# Margin comments on the gentle measurement lemma: what a missed atom and a shifted fringe reveal

**The statement and its conventions.** Let $\rho$ be a density operator and $0\le E\le I$ the effect of an outcome with probability $p=\mathrm{Tr}(E\rho)\ge 1-\varepsilon$, where $0\le\varepsilon<1$. With $\|A\|_1=\mathrm{Tr}\sqrt{A^\dagger A}$,

$$\rho'=\frac{\sqrt E\,\rho\,\sqrt E}{p}\quad\Longrightarrow\quad D\equiv\|\rho-\rho'\|_1\le 2\sqrt\varepsilon .$$

**Where the square root enters.** Purify $\rho$ to $|\Psi\rangle$. Then $|\Psi'\rangle=(\sqrt E\otimes I)|\Psi\rangle/\sqrt p$ purifies $\rho'$, and the overlap is $c/\sqrt p$ with $c=\mathrm{Tr}(\sqrt E\rho)$. The difference of the two projectors is traceless, has rank at most two, and its square has trace $2(1-c^2/p)$. Its eigenvalues in their span are therefore $\pm\sqrt{1-c^2/p}$. The partial trace does not increase the trace norm, and $\sqrt E\ge E$ gives $c\ge p$. Hence

$$D\le 2\sqrt{1-c^2/p}\le 2\sqrt{1-p}\le2\sqrt\varepsilon. \tag{1}$$

For pure $\rho$ the first inequality is an equality.

**The update rule is a premise.** For any unitary $U$, the Kraus operator $U\sqrt E$ has the same effect $E$. With $E=I$ and a $U$ that takes a pure input to an orthogonal state, $D=2$ although $p=1$. A high acceptance rate thus bounds the disturbance once the update by $\sqrt E$ is assumed.

**A model to invert.** Consider presence imaging of a $^{171}$Yb atom in a tweezer that is occupied in every run. Assume two internal levels: $|g\rangle$ is reported "present" with certainty, and $|d\rangle$ with probability $\eta=s^2$, where $0\le s<1$. Assume the update by $\sqrt E$ and a pure input:

$$\sqrt E=|g\rangle\langle g|+s|d\rangle\langle d|,\qquad |\psi\rangle=\sqrt{1-q}\,|g\rangle+\sqrt q\,|d\rangle ,$$

with $0<q<1$. The unknowns $q$ and $\eta$ are parameters of this model. From here on $\varepsilon=1-p$ is the miss probability. With $u=1-c$,

$$\varepsilon=q(1-s^2),\qquad u=q(1-s). \tag{2}$$

Write $q=\sin^2(\theta/2)$. Acceptance turns the Bloch angle $\theta$ into $\theta'=\theta-\delta$, with $\tan(\theta'/2)=s\tan(\theta/2)$. The overlap of the two states is $\cos(\delta/2)$, so

$$c=\sqrt p\,\cos(\delta/2),\qquad D=2\sin(\delta/2). \tag{3}$$

A subsequent rotation by $\vartheta$ about the Bloch $y$ axis and an ideal readout find $|g\rangle$ with probability $\cos^2[(\theta+\vartheta)/2]$. The fringes of accepted and of unimaged atoms are thus shifted by $\delta$, whatever common offset $\vartheta$ has.

**The data.** These values are made for the exercise and rounded as data are.

- Of $N=$ 20000 images, 400 miss the atom.
- Separate runs give $\delta=$ 0.210 rad, with standard error $\sigma_\delta=$ 0.005 rad.

For independent images, $\varepsilon=$ 0.0200 with binomial error $\sigma_\varepsilon=\sqrt{\varepsilon p/N}=$ 0.0010. Find $q$, $\eta$ and their errors.

**The lemma is the condition for a solution.** The data fix $u$ through (3). Dividing the two relations (2) gives

$$s=\frac{\varepsilon}{u}-1,\qquad q=\frac{u^2}{2u-\varepsilon}. \tag{4}$$

Take $0<\varepsilon<1$ and $0<\delta<\pi$. The identity $2u-\varepsilon=u^2+p\sin^2(\delta/2)$ ensures $s<1$ and $0<q<1$. The remaining requirement, $s\ge0$, is equivalent to $c\ge p$, that is, to $\sin^2(\delta/2)\le\varepsilon$. This is the lemma. Data that obey it have one solution in the model, and data that violate it have none.

Here $u=$ 0.01550 and $s=$ 0.290.

**How the errors carry through.** Differentiating (3) and (4),

$$du=\frac{c}{2p}\,d\varepsilon+\frac c2\tan\frac\delta2\,d\delta ,$$

$$d\eta=\frac{2s}{u}\,[\,d\varepsilon-(1+s)\,du\,],\qquad dq=\frac{d\varepsilon-2s\,du}{(1-s)^2}.$$

To first order in the independent errors, any two inferred quantities $f,k$ have

$$\mathrm{Cov}(f,k)=\partial_\varepsilon f\,\partial_\varepsilon k\,\sigma_\varepsilon^2+\partial_\delta f\,\partial_\delta k\,\sigma_\delta^2 ,$$

and $\sigma_f^2=\mathrm{Cov}(f,f)$.

| $f$ | value | $\partial_\varepsilon f$ | $\partial_\delta f$ (per rad) | $\sigma_f$ |
|---|---|---|---|---|
| $q$ | 0.0218 | 1.41 | −0.0597 | 0.0014 |
| $\eta$ | 0.084 | 13.2 | −2.50 | 0.018 |

The miss count supplies 96% of the variance of $q$ and 52% of that of $\eta$. Both estimates rise with $\varepsilon$ and fall with $\delta$, so their errors are positively correlated, with coefficient 0.85.

**What "tight" means.** Equations (1) and (2) give, for the pure input,

$$D^2=\frac{4q(1-q)(1-s)^2}{1-\varepsilon}.$$

At $s=0$ the effect is a projector, $\varepsilon=q$, and $D=2\sqrt\varepsilon$. Neither the exponent nor the constant of the lemma can be improved. The way in which $\varepsilon$ tends to zero matters, however:

$$\frac{D}{2\sqrt\varepsilon}\to\sqrt{\frac{1-s}{1+s}}\quad(q\to0,\ s\text{ fixed}),\qquad \frac{D}{\varepsilon}\to\sqrt{\frac{1-q}{q}}\quad(s\to1,\ q\text{ fixed}).$$

Filtering a small amplitude gives square-root scaling, because the miss probability is quadratic in that amplitude and the change of state is linear in it. Weakly filtering a fixed amplitude gives linear scaling.

The two scalings appear as slopes 1/2 and 1 when $D$ is plotted against $\varepsilon$ on logarithmic axes. With $s$ held at the inferred 0.290 and $q$ varied, the curve passes through the data and, for small $\varepsilon$, runs parallel to the bound at 0.74 of its height. With $q$ held at 1/2 and $s$ varied, it starts far below the bound as $D\approx\varepsilon$ and meets it only at $\varepsilon=q$, where the effect becomes a projector.

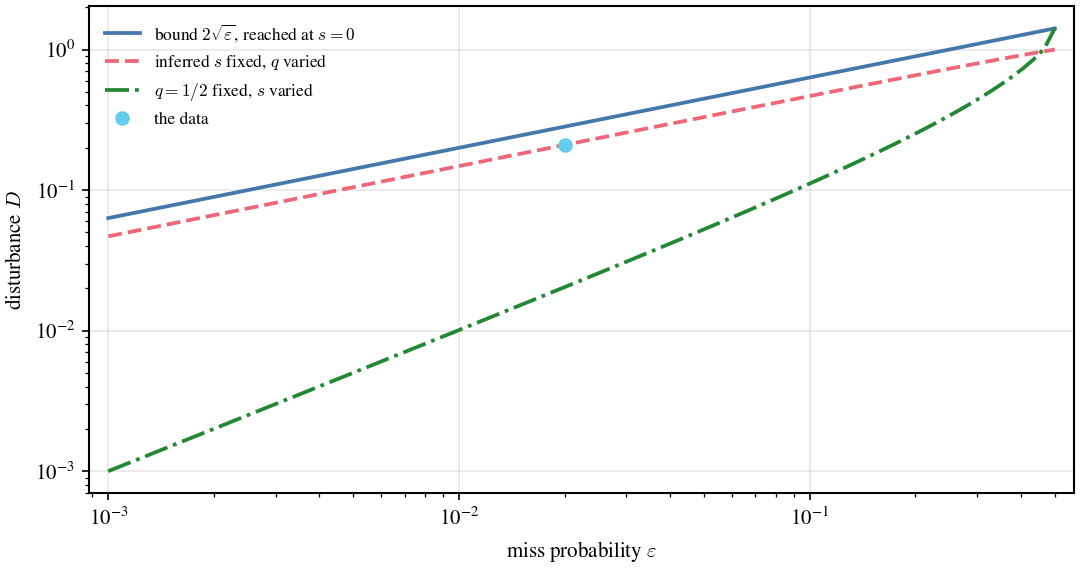

**How close these data come.** They give $D=$ 0.210 against the bound 0.283. Saturation would require $\delta_{\max}=2\arcsin\sqrt\varepsilon=$ 0.284 rad. Since $d\delta_{\max}/d\varepsilon=1/\sqrt{\varepsilon p}$, its standard error is $1/\sqrt N$. The gap $\delta_{\max}-\delta$ therefore has error $\sqrt{\sigma_\delta^2+1/N}$, and the data lie 8.5 standard errors from the projector case $\eta=0$.

Subtracting the two fringes shows that acceptance changes the later readout probability by up to $\sin(\delta/2)=D/2=$ 0.105. This is 5.2 times the probability of missing the atom.